# Shell oscillations and the Weyl–Kac series: a wrong attempt and its repair

**Problem.** Model an MgO nanocube of edge $L$ = 10 nm by three identical scalar branches, $\omega=vk$, with free (Neumann) walls and no frequency cutoff. Find its heat capacity $C$ at 2 K, including the surface term and the shell oscillations, meaning the oscillations of the mode density about its smooth part.

**Conventions.** The modes have $k=\pi|\mathbf n|/L$ with integers $n_i\ge0$. The uniform displacement $\mathbf n=0$ is no vibration and is left out of $C$. Each other mode contributes $k_Bh(x)$, where

$$h(x)=\frac{(x/2)^2}{\sinh^2(x/2)},\qquad x=\frac{kL}{\tau},\qquad \tau=\frac{k_BTL}{\hbar v}.$$

Write $c=C/3k_B$. The heat trace of one branch, zero mode included, defines the mode density $\rho$:

$$Z(t)=\sum_{\mathbf n}e^{-k^2t}=\int_0^\infty\rho(k)\,e^{-k^2t}\,dk,\qquad \lambda=\sqrt{4\pi t}.$$

For $t=\beta\hbar^2/2M$ this is the partition function of a particle of mass $M$ and thermal wavelength $\lambda$. A term $\delta(k)$ counts with full weight.

The compiled Debye temperature $\Theta$ = 945 K (Råsander 2015) and an assumed atom density $n_a$ = 10²³ cm⁻³ give $v=k_B\Theta/[\hbar(6\pi^2n_a)^{1/3}]$ = 6.84 km/s. All numerical results belong to this model.

## The attempt (wrong)

**Line 1.** With $V=L^3$ and $S=6L^2$, the series for $t\to0$ is

$$Z\sim\frac{V}{\lambda^3}+\frac{S}{4\lambda^2}+\frac{3L}{4\lambda}+\frac18,$$

and all further coefficients vanish.

**Line 2.** "Shell oscillations must come from the higher orders. All orders are known here, so inverting term by term gives the whole density, shells included." Thus $\rho=\rho_W$, with

$$\rho_W=\frac{L^3k^2}{2\pi^2}+\frac{3L^2k}{4\pi}+\frac{3L}{4\pi}+\frac18\delta(k).$$

**Line 3.** The integrals $\int_0^\infty x^ph\,dx$ equal $4\pi^4/15$, $6\zeta(3)$ and $\pi^2/3$ for $p=2,1,0$. Subtracting $h(0)=1$ for the zero mode gives

$$c_W=\frac{2\pi^2}{15}\tau^3+\underbrace{\frac{9\zeta(3)}{2\pi}\tau^2}_{\text{surface term }c_S}+\frac{\pi}{4}\tau-\frac78 .$$

**Wrong answer.** "The cube has no shell oscillations, and at 2 K its heat capacity is −0.744 $k_B$."

## The symptom

The heat capacity is negative, although it is a sum of positive terms $h$. The polynomial $c_W$ is negative below $\tau$ = 0.467, that is, below 2.44 K. It tends to $-7/8$ as $T\to0$, whereas the mode sum tends to zero. Moreover, $\rho_W$ is positive throughout $0<k<\pi/L$, where the cube has no mode.

## The faulty line

Line 2 is at fault: it reads "$\sim$" as "$=$". An asymptotic power series does not determine terms that vanish faster than every power. Since $t^{-p}e^{-L^2/t}\to0$ as $t\to0^+$ for every $p$, such a term contributes to no coefficient. The shell oscillations come from terms of this kind, so no order of the series contains them.

## The mended derivation

On the interval $0\le y\le L$, the imaginary-time path integral with reflecting walls is a sum of free kernels over images:

$$K(y,y';t)=\frac1\lambda\sum_{m=-\infty}^{\infty}\left[e^{-(y-y'+2mL)^2/4t}+e^{-(y+y'+2mL)^2/4t}\right].$$

Set $y'=y$ and integrate. The second terms join into one Gaussian over the whole line and give $\sqrt{\pi t}/\lambda=1/2$. The cube's trace is the product of three such traces:

$$Z=\left[\frac12+\frac L\lambda\sum_m e^{-m^2L^2/t}\right]^3=\sum_{d=0}^3\binom3d2^{d-3}\left(\frac L\lambda\right)^d\sum_{\mathbf m\in\mathbb Z^d}e^{-|\mathbf m|^2L^2/t}.$$

The terms $\mathbf m=0$ reproduce Line 1. The others belong to periodic orbits of length $\ell=2|\mathbf m|L$. To invert them, use the radial Gaussian integral

$$\int_0^\infty k^{d-1}f_d(k\ell)\,e^{-k^2t}\,dk=\frac{\Gamma(d/2)}{2t^{d/2}}\,e^{-\ell^2/4t},$$

with $f_1(z)=\cos z$, $f_2(z)=J_0(z)$ and $f_3(z)=\sin z/z$. As a distribution,

$$\rho=\rho_W+\sum_{d=1}^3a_dL^dk^{d-1}\sum_{\mathbf m\ne0}f_d(2|\mathbf m|kL),\qquad a_1=a_2=\frac3{4\pi},\quad a_3=\frac1{2\pi^2}.$$

The added sum is the shell oscillation. Its six terms with $d=3$ and $|\mathbf m|=1$ total $(3L^2k/2\pi^2)\sin 2kL$. Their amplitude is $2/\pi$ times the surface term of $\rho_W$ at every $k$, although their share of $Z$ is exponentially small as $t\to0$.

Integrating against $h$ gives the correct result:

$$c=\sum_{\mathbf n\ne0}h\!\left(\frac{\pi|\mathbf n|}{\tau}\right)=c_W+\Delta,$$

$$\Delta=\sum_{d=1}^3a_d\tau^d\sum_{\mathbf m\ne0}\int_0^\infty x^{d-1}h(x)\,f_d(2|\mathbf m|\tau x)\,dx .$$

## Size of the error

The table takes $c$ from the mode sum with $n_i\le8$, and $\Delta=c-c_W$.

| $T$ (K) | $\tau$ | $c_S$ | $c_W$ (attempt) | $c$ (correct) | $\Delta$ | $\Delta/c_S$ |
|---|---|---|---|---|---|---|
| 2 | 0.383 | 0.252 | -0.2480 | 0.0591 | 0.307 | 1.22 |
| 3 | 0.574 | 0.568 | 0.3934 | 0.4786 | 0.0852 | 0.150 |
| 4 | 0.766 | 1.01 | 1.3272 | 1.3444 | 0.0172 | 0.0170 |
| 5 | 0.957 | 1.58 | 2.6088 | 2.6117 | 0.00290 | 0.00184 |

As a check, the orbit integrals with $|\mathbf m|^2\le4$ give $\Delta$ = 0.0172 at 4 K, in agreement with the mode sum.

The heat capacity $c=C/3k_B$ of the cube with $L$ = 10 nm is plotted against temperature, together with the attempt $c_W$ and their difference $\Delta$. The mode sum stays positive and tends to zero on cooling, whereas $c_W$ turns negative below 2.44 K and heads for $-7/8$. On warming, the shell term $\Delta$ dies away, and $c$ and $c_W$ nearly coincide above about 4 K.

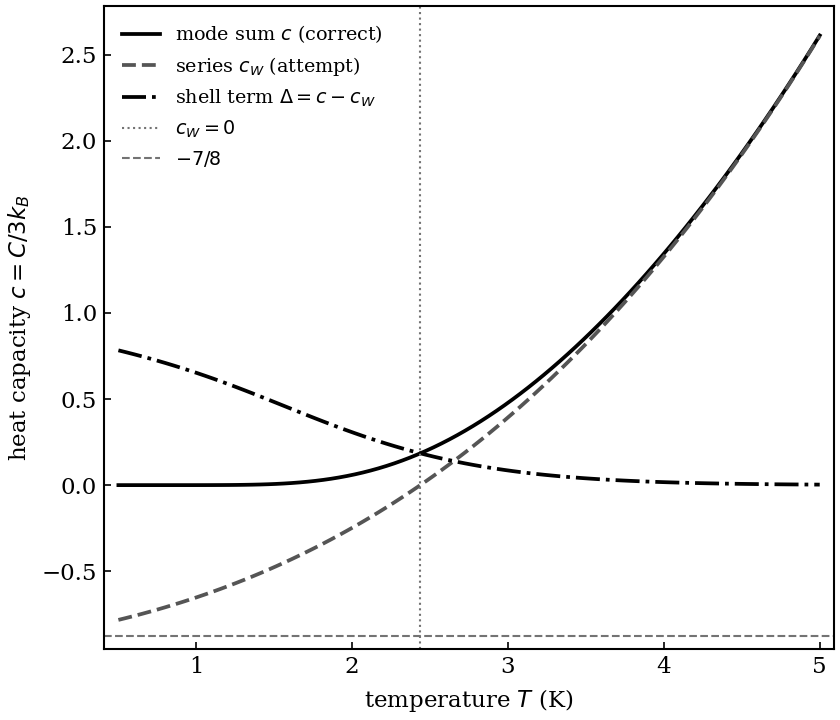

The surface term $c_S$ of the attempt is correct; the error is the omission of $\Delta$. At 5 K this error is below one percent of the surface term. At 2 K it exceeds the whole surface term, and the heat capacity is **$C$ = 0.177 $k_B$** instead of −0.744 $k_B$.